# Depletion edge at a doping step

In capacitance–voltage profiling of a Schottky contact, a small alternating voltage moves electrons in and out of a thin layer at the depletion edge. The capacitance per area $C$ gives the mean depth of this layer, $W=\varepsilon/C$, where $\varepsilon$ is the permittivity. A larger reverse bias drives the layer deeper. The apparent donor density is the charge uncovered per advance of the mean depth,

$$N_{cv}=\frac{dQ}{dW},$$

with $Q$ the net positive charge per area divided by the elementary charge. The example follows the layer across an abrupt tenfold drop in doping. It is computed from Poisson's equation with Boltzmann electrons, for a relative permittivity of 12 at 300 K, without traps or series resistance.

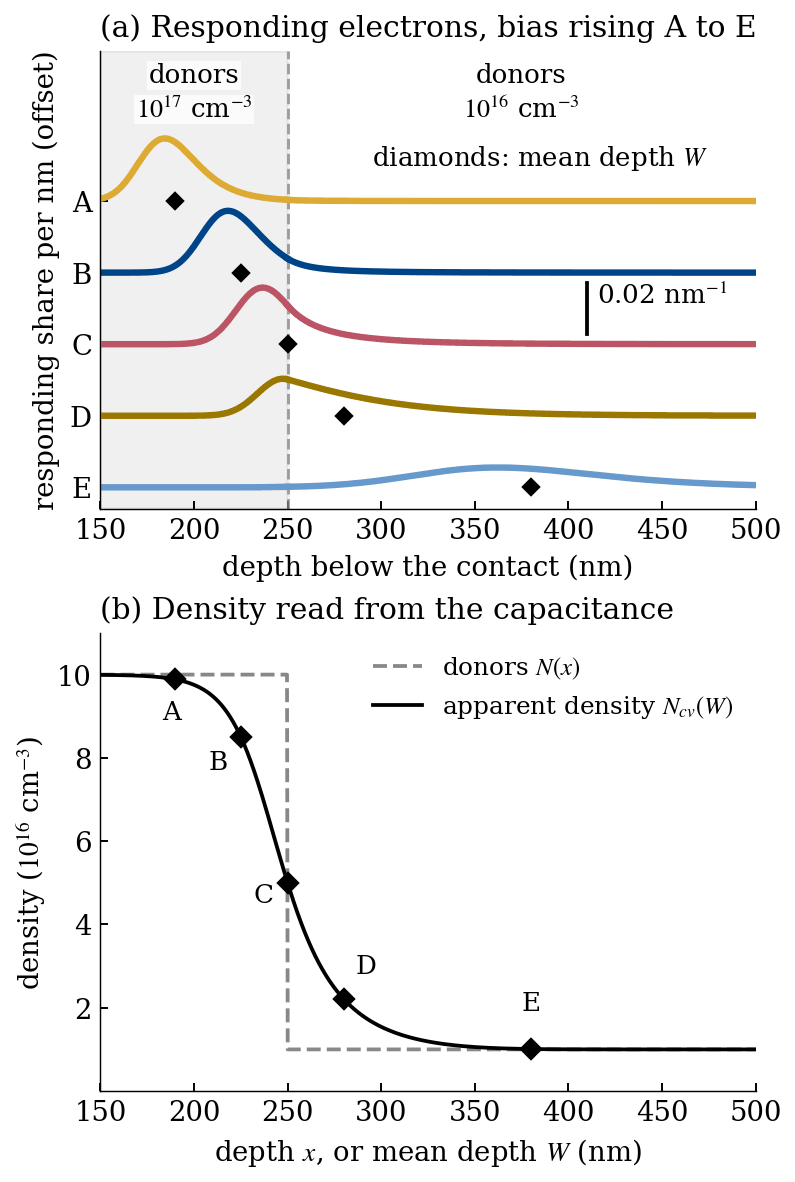

## Passage through the step

At A the layer is tens of nanometres wide, yet the apparent density almost equals the donor density. In uniform material the layer travels without changing shape, so its mean advances exactly as far as its edge, and its width does no harm.

At B the mean is still 25 nm short of the step, but the right flank of the dark blue curve has crossed the dashed line. Electrons on the far side are spread more thinly and reach deeper. As the response shifts towards them, the mean gains extra depth for each unit of charge uncovered, and $N_{cv}$ drops below the donor density before $W$ has reached the step.

Between C and D the crest and the mean part company. The diamond advances by 30 nm. Over that interval the solid curve in panel (b) sags a little below its chord and averages about $3.4\times10^{16}\ \mathrm{cm^{-3}}$, so the charge uncovered is

$$\Delta Q\approx(3.4\times10^{16}\ \mathrm{cm^{-3}})(30\times10^{-7}\ \mathrm{cm})\approx1.0\times10^{11}\ \mathrm{cm^{-2}}.$$

Donors at $10^{17}\ \mathrm{cm^{-3}}$ supply this charge in a slice only 10 nm thick. The crest in panel (a) moves by about the thickness of that slice. The rest of the diamond's advance comes from a change of shape: weight passes from the crest into the long tail on the right.

At D the mean lies well inside the lightly doped material, but part of the olive curve remains in the shaded region. Electrons there still respond, and their removal uncovers the denser donors. This keeps $N_{cv}$ above the local donor density. The excess disappears once the heavily doped side has been emptied, as it nearly has at E.

## Shape before and after

The layer that emerges is a stretched copy of the one that entered. Its natural unit of length is the Debye length, which varies as $1/\sqrt{N}$ with donor density $N$: 13 nm before the step and 41 nm after it. Each curve shows a share per nanometre and encloses unit area, so a stretch by $\sqrt{10}\approx3.2$ must lower the crest by the same factor. The scale bar allows the test on A and E. The horizontal distance from crest to diamond grows by this factor too, but not steadily: it is largest at D, where the layer belongs to neither material.

The transition in $N_{cv}$ records this change of shape. Its 90% and 10% levels, at 9.1 and 1.9 on the vertical axis of panel (b), lie about 70 nm apart, although the donors change at a single plane. For a fixed doping ratio this distance scales with the Debye length. Raising both dopings fourfold therefore halves it, whereas a less noisy capacitance meter leaves it unchanged.